# How many electrons can a pinned photodiode store when the field is capped?

I am sizing the storage region of a pinned photodiode for a low-dark-current design, in which the field may nowhere exceed $E_{\max}$ = 1.0 × 10⁵ V/cm. The n-type region is a box with a square top of side $L$ = 1000 nm and a thickness $t$ = 500 nm. It is pinned by p-type material above, below and on all four sides. I treat it as a model semiconductor with an assumed relative permittivity of 12.

I am free to choose the doping profile. Is there a ceiling on the number of electrons the box takes between empty and charge-neutral? Can I get it from the top area, as for a parallel-plate capacitor?

## Answer

There is a ceiling, $N\le\varepsilon E_{\max}S/q$, where $S$ is the **whole enclosing surface**. Using the top area gives a wrong answer, as the attempt below shows.

### Premises

- The storage region has volume $V$ and uniform permittivity $\varepsilon$. The elementary charge is $q>0$, and $\mathbf n$ is the outward unit normal.
- The dopants are fully ionised and are the sole fixed charge. Their net density, donors minus acceptors, is $n_d(\mathbf r)$.
- "Empty" means fully depleted: $V$ contains no mobile carriers, so its charge density is $\rho=qn_d$.
- The capacity $N$ is the number of electrons that makes $V$ neutral, $N=\int_V n_d\,dV$.
- The field limit holds in the empty state. Boundary fields are taken just inside the junction, so the balancing negative charge on the p side is not enclosed.

In the examples, the p-type surroundings are modelled as an equipotential at $\phi=0$, with their charge in a layer of zero thickness. The origin is at the centre of the box, $z$ points towards the top, and $t\le L$.

### The wrong attempt

**This argument is wrong, and so is its result.** Regard the top pinning layer and the storage region as the plates of a capacitor of area $A=L^2$. The empty region carries the charge

$$Q=qN. \tag{W1}$$

Gauss's law relates this charge to the flux:

$$Q=\varepsilon\oint \mathbf E\cdot\mathbf n\,dA. \tag{W2}$$

The flux runs from one plate to the other, so

$$\oint \mathbf E\cdot\mathbf n\,dA=\int_{\text{top}}E_z\,dA. \tag{W3}$$

With $E_z\le E_{\max}$ on the top face,

$$N\le N_{\text{top}}=\frac{\varepsilon E_{\max}A}{q}\qquad\text{(wrong)}. \tag{W4}$$

For your box this claims that no doping profile can hold more than 6630 electrons.

### The symptom: allowed profiles exceed the ceiling

First try a laterally infinite, uniformly doped slab of thickness $t$, pinned on both faces. By symmetry the field vanishes at the midplane, and Poisson's equation gives

$$E_z=\frac{qn_dz}{\varepsilon}.$$

The field reaches $E_{\max}$ in magnitude at the two faces when $n_d=2\varepsilon E_{\max}/(qt)$, here 2.65 × 10¹⁶ cm⁻³. A patch of area $A$ then holds

$$n_dAt=\frac{2\varepsilon E_{\max}A}{q}=2N_{\text{top}}.$$

The slab obeys the field limit and stores twice the supposed maximum.

The contradiction also appears in your finite box. Write $c_x=\cos(\pi x/L)$, $c_y=\cos(\pi y/L)$ and $c_z=\cos(\pi z/t)$, with $s_x,s_y,s_z$ for the corresponding sines. The potential

$$\phi=\frac{E_{\max}t}{\pi}\,c_xc_yc_z$$

vanishes on all six faces. By $\nabla^2\phi=-qn_d/\varepsilon$, it belongs to the donor profile

$$n_d=\frac{\pi\varepsilon E_{\max}t}{q}\left(\frac{2}{L^2}+\frac{1}{t^2}\right)c_xc_yc_z,$$

which peaks at 6.25 × 10¹⁶ cm⁻³. Its field $\mathbf E=-\nabla\phi$ satisfies

$$\frac{|\mathbf E|^2}{E_{\max}^2}=\frac{t^2}{L^2}\left(s_x^2c_y^2c_z^2+c_x^2s_y^2c_z^2\right)+c_x^2c_y^2s_z^2\le1.$$

The inequality holds because $t\le L$ and the three trigonometric products are among the eight non-negative terms of $(s_x^2+c_x^2)(s_y^2+c_y^2)(s_z^2+c_z^2)=1$. The profile is therefore allowed.

Each cosine averages to $2/\pi$ across the box, so the capacity is

$$N_{\cos}=\frac{8}{\pi^2}\,\frac{\varepsilon E_{\max}}{q}\left(L^2+2t^2\right). \tag{1}$$

This is 8060 electrons, or 1.22 times $N_{\text{top}}$. An allowed profile exceeds (W4), so (W4) is not an upper bound.

### The faulty line

Line (W1) is the definition of the capacity, and (W2) is Gauss's law. **The fault is (W3)**, which sets the net flux through the other five faces to zero. The bottom and the sides are junctions too, and field lines from the donors end on the acceptors behind each of them.

Integrating the normal field of the cosine profile over the faces gives:

| Faces | Outward flux | Share of the total |
|---|---|---|
| Top | $4E_{\max}L^2/\pi^2$ | 33.3 % |
| Bottom | $4E_{\max}L^2/\pi^2$ | 33.3 % |
| Four sides together | $16E_{\max}t^2/\pi^2$ | 33.3 % |

The sum of the three rows, multiplied by $\varepsilon/q$, reproduces (1). Line (W3) keeps the first row and discards the other two.

### The mended derivation

Keep the closed surface. For a region of any shape with a piecewise smooth boundary of total area $S$,

$$qN=\int_V\rho\,dV=\varepsilon\oint\mathbf E\cdot\mathbf n\,dA.$$

On every surface element $\mathbf E\cdot\mathbf n\le E_{\max}$. The integral is thus at most $E_{\max}S$, and

$$\boxed{N\le N_{\max}=\frac{\varepsilon E_{\max}S}{q}} \tag{2}$$

The proof uses uniform permittivity, full depletion, filling to neutrality and the limit on the outward field. It needs no assumption about the doping profile, the shape or the potential on the boundary. Equality requires the outward field to equal $E_{\max}$ over the whole surface, edges and corners aside.

For the box,

$$S=2L^2+4Lt. \tag{3}$$

### Can the box reach this bound?

It can if idealised sheets of donors are admitted. Take $\phi=E_{\max}d$, where $d$ is the distance to the nearest face. The field then has magnitude $E_{\max}$ and points along the outward normal of that face.

The charge lies on the sheets where two faces are equally near. If their normals are $\mathbf n_1$ and $\mathbf n_2$, the jump in the field corresponds to a positive sheet charge $\varepsilon E_{\max}|\mathbf n_1-\mathbf n_2|$. There are three kinds of sheet:

| Sheet | Number | Area of each | Charge per area |
|---|---|---|---|
| Square between top and bottom | 1 | $(L-t)^2$ | $2\varepsilon E_{\max}$ |
| Trapezoid between a side and the top or bottom | 8 | $\sqrt2\,t(2L-t)/4$ | $\sqrt2\,\varepsilon E_{\max}$ |
| Triangle between adjacent sides | 4 | $\sqrt2\,t^2/4$ | $\sqrt2\,\varepsilon E_{\max}$ |

Their charges add up to

$$\varepsilon E_{\max}\left[2(L-t)^2+4t(2L-t)+2t^2\right]=\varepsilon E_{\max}\left(2L^2+4Lt\right).$$

This equals $qN_{\max}$, so no smaller ceiling covers all profiles under these premises. When empty, this arrangement has a central potential of $E_{\max}t/2$ = 2.50 V above the pinning layers.

### The size of the error

Dividing (2) by the right-hand side of (W4) gives

$$\frac{N_{\max}}{N_{\text{top}}}=\frac{S}{A}=2+\frac{4t}{L}.$$

The permittivity and the field limit cancel. The omitted bottom face accounts for a factor of 2 even as $t/L\to0$, and the sides add $4t/L$ to that factor.

The thickness $t$ is varied up to $t=L$ in the plot, which compares the two ceilings with the capacity of the cosine profile at fixed $L$ = 1000 nm, $E_{\max}$ = 1.0 × 10⁵ V/cm and relative permittivity 12. The top-area value stays at 6630 electrons, while the correct ceiling rises linearly from twice that value for a thin box to six times it for a cube. The cosine profile stays below $N_{\max}$ throughout, but exceeds the supposed ceiling $N_{\text{top}}$ once $t$ passes 342 nm.

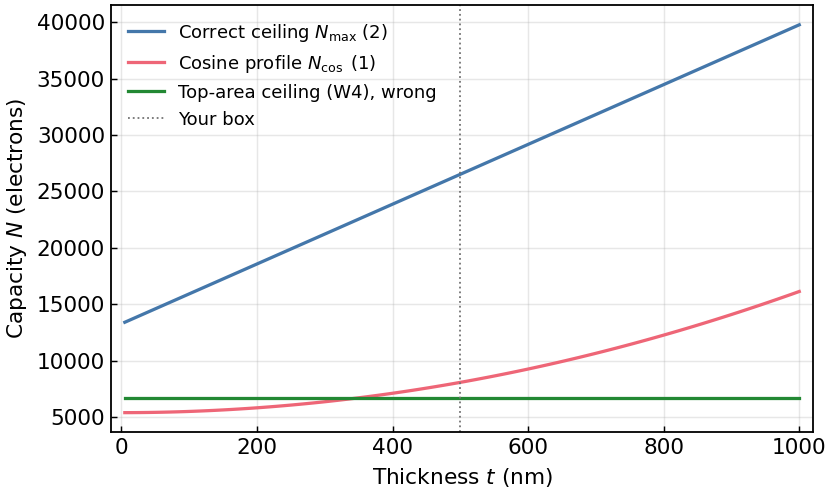

Your model has $A$ = 1.00 × 10⁻⁸ cm² and $S$ = 4.00 × 10⁻⁸ cm². At 1.0 × 10⁵ V/cm the results are:

| Quantity | Electrons | Fraction of $N_{\max}$ |
|---|---|---|
| Top-area ceiling (W4), **wrong** | 6630 | 0.250 |
| Capacity of the cosine profile (1) | 8060 | 0.304 |
| Correct ceiling (2), reached by the sheet profile | 2.65 × 10⁴ | 1 |

The top-area formula is too low by a factor of 4.0, missing 75 % of the correct ceiling. A smooth profile can fall short of that ceiling, as the cosine profile does, but no profile in this model box can hold more than **2.65 × 10⁴ electrons** within the field limit.